EXAMINATION KEY: NEUTRAL 180-DEGREE WALL IN A FERROELECTRIC MEMORY LAYER

PROBLEM (20 marks)

A model uniaxial ferroelectric layer of a memory cell is held at a temperature T₁ just below its continuous transition at Tc. Its polarisation P points along ±z, and its free energy per volume is

f = −(a/2)P² + (b/4)P⁴ + (g/2)(dP/dx)²,

with a = α(Tc − T). The coefficients α, b and g are positive and independent of T. A flat wall with normal x separates a domain −P₀ from a domain +P₀. Since P lies along z and depends on x alone, div P = 0 and the wall carries no bound charge. Electrodes compensate the charge at the ends of the layer, so that the field is zero unless one is applied. An applied field E along z adds −EP to f.

The following data were made for this exercise and rounded as readings are. The errors are standard deviations and are independent of each other.

Domain polarisation at T₁: P₁ = 0.0120 ± 0.0002 C/m²
Domain polarisation at T₁ + h, with h = 2 K: P₂ = 0.0098 ± 0.0002 C/m²
Small-field slope in a domain at T₁: X = (1/ε₀) dP/dE = 500 ± 20
Wall profile at T₁, as the ratio p = P/P₀, each with error s = 0.02:

x = −2 nm: p = −0.83
x = −1 nm: p = −0.56
x = 0 nm: p = −0.16
x = 1 nm: p = 0.35
x = 2 nm: p = 0.68

The positions x, the step h and the normalisation of p are taken as free of error.

(a) Derive the wall profile and the wall energy per area γ. (6)
(b) Find the wall's width parameter ξ and its error. (5)
(c) Find a at T₁, b, g, Tc − T₁ and α. (4)
(d) Derive the errors of these parameters and of γ. (5)

SOLUTION

(a) Profile and energy

In a domain, df/dP = 0 gives P₀² = a/b. In the wall, the stationary free energy obeys

g P″ = −aP + bP³.

Multiply by P′ and integrate. With P′ = 0 at P = ±P₀ the constant is fixed, and

(g/2)P′² = (b/4)(P₀² − P²)².

For a rising wall, P′ = √(b/2g) (P₀² − P²). Separation of variables gives

P = P₀ tanh((x − x₀)/ξ), ξ = √(2g/a),

where x₀ is the wall's centre.

The wall energy is the integral of f minus its value −a²/(4b) in a domain. By the first integral, the local and gradient parts of this excess are equal, so

γ = ∫ g P′² dx = √(gb/2) ∫ (P₀² − P²) dP, from −P₀ to P₀,
γ = (4/3)√(gb/2) P₀³ = (2√2/3) √g a^(3/2)/b.

Substituting g = aξ²/2 and b = a/P₀² gives the form used below: γ = (2/3) a P₀² ξ.

(b) Width from the profile

The quantity u = artanh p is linear in x:

u = kx + c, k = 1/ξ, c = −x₀/ξ.

Since du = dp/(1 − p²), the error of u is s/(1 − p²). The weights are therefore w = (1 − p²)², evaluated at the readings and then held fixed. Define the sums over the five readings

S₀ = Σw, S₁ = Σwx, S₂ = Σwx², U₀ = Σwu, U₁ = Σwxu, D = S₀S₂ − S₁².

Minimising M = Σw(u − kx − c)²/s² gives

k = (S₀U₁ − S₁U₀)/D, c = (S₂U₀ − S₁U₁)/D.

Hence ξ = 1/k = 2.00 nm and x₀ = −c/k = 0.30 nm.

Each u enters k with the factor w(S₀x − S₁)/D and has variance s²/w. The variance of k is thus

s² Σw(S₀x − S₁)²/D² = s² S₀(S₀S₂ − S₁²)/D² = s² S₀/D.

To first order the relative errors of ξ and k are equal:

r_ξ = (s/k)√(S₀/D) = 2.5 %.

Check: M = 1.8. For a correct line and correct errors its expectation is 5 − 2 = 3. The scatter is below that expectation.

The fitted profile runs close to all five readings, crosses zero to the right of x = 0 and levels off towards the domain values ±1 on either side. The curve is p = tanh((x − x₀)/ξ) at T₁, with ξ = 2.00 nm and x₀ = 0.30 nm from the fit.

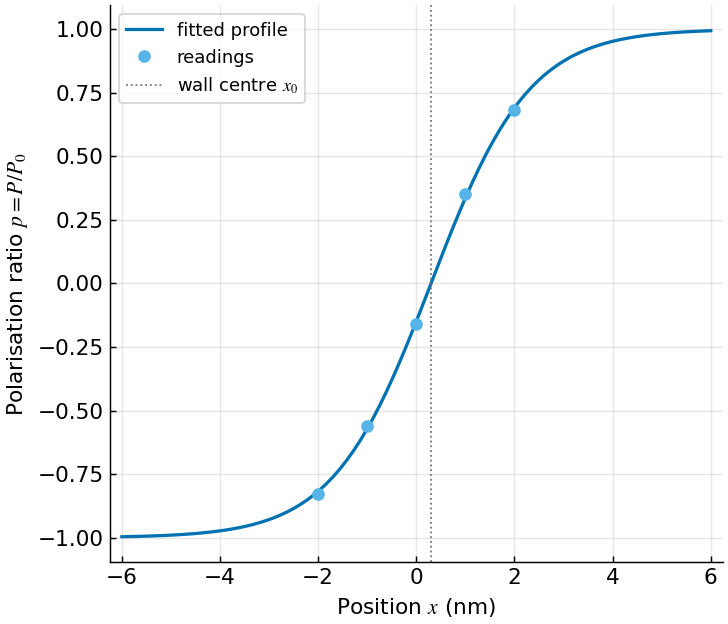

(c) Parameters

The profile and P₁ fix the ratios g/a and a/b. Multiplying a, b and g by one common factor changes neither, so the slope X has to set the scale. In a field, E = −aP + bP³. At P = P₀ this gives dE/dP = −a + 3bP₀² = 2a, and therefore

a = 1/(2ε₀X) = 1.13 × 10⁸ V m/C,
b = a/P₁² = 7.84 × 10¹¹ V m⁵/C³,
g = aξ²/2 = 2.26 × 10⁻¹⁰ V m³/C.

Let θ = Tc − T₁. Since P₀² is proportional to Tc − T, (P₂/P₁)² = (θ − h)/θ. With q = P₂/P₁,

θ = h/(1 − q²) = 6.01 K,
α = a/θ = 1.88 × 10⁷ V m/(C K).

The wall energy at T₁ is

γ = (2/3)aP₁²ξ = P₁²ξ/(3ε₀X) = 2.17 × 10⁻⁵ J/m².

(d) Errors

Let r denote a relative standard error. The data give r_P = 1.7 % for P₁, r_P₂ = 2.0 % for P₂ and r_X = 4.0 % for X. To first order,

δa/a = −δX/X,
δb/b = −δX/X − 2 δP₁/P₁,
δg/g = −δX/X + 2 δξ/ξ.

Independent data errors add in squares:

r_a = r_X = 4.0 %,
r_b = √(r_X² + 4r_P²) = 5.2 %,
r_g = √(r_X² + 4r_ξ²) = 6.4 %.

For the distance to the transition, differentiating ln θ gives

δθ/θ = [2q²/(1 − q²)] δq/q.

The factor in brackets is 4.01. It grows without bound as q approaches 1, that is, as h/θ approaches zero. With r_q² = r_P² + r_P₂²,

r_θ = 11 %.

Since a depends on X and θ on P₁ and P₂, their errors are independent:

r_α = √(r_X² + r_θ²) = 11 %.

For the wall energy, propagate from the data:

δγ/γ = 2 δP₁/P₁ + δξ/ξ − δX/X,
r_γ = √(4r_P² + r_ξ² + r_X²) = 5.8 %.

The largest of the three contributions is that of X.

Award no error marks for inserting r_a, r_b and r_g into γ ∝ √g a^(3/2)/b as if they were independent. All three contain the same δX. That procedure gives

√((9/4)r_a² + r_b² + (1/4)r_g²) = √(4r_P² + r_ξ² + (7/2)r_X²) = 8.6 %,

which counts r_X² with the factor 7/2 in place of 1.

RESULTS FOR THE MODEL LAYER

a(T₁) = 1.13 × 10⁸ V m/C, ± 4.0 %
b = 7.84 × 10¹¹ V m⁵/C³, ± 5.2 %
g = 2.26 × 10⁻¹⁰ V m³/C, ± 6.4 %
Tc − T₁ = 6.01 K, ± 11 %
α = 1.88 × 10⁷ V m/(C K), ± 11 %
γ(T₁) = 2.17 × 10⁻⁵ J/m², ± 5.8 %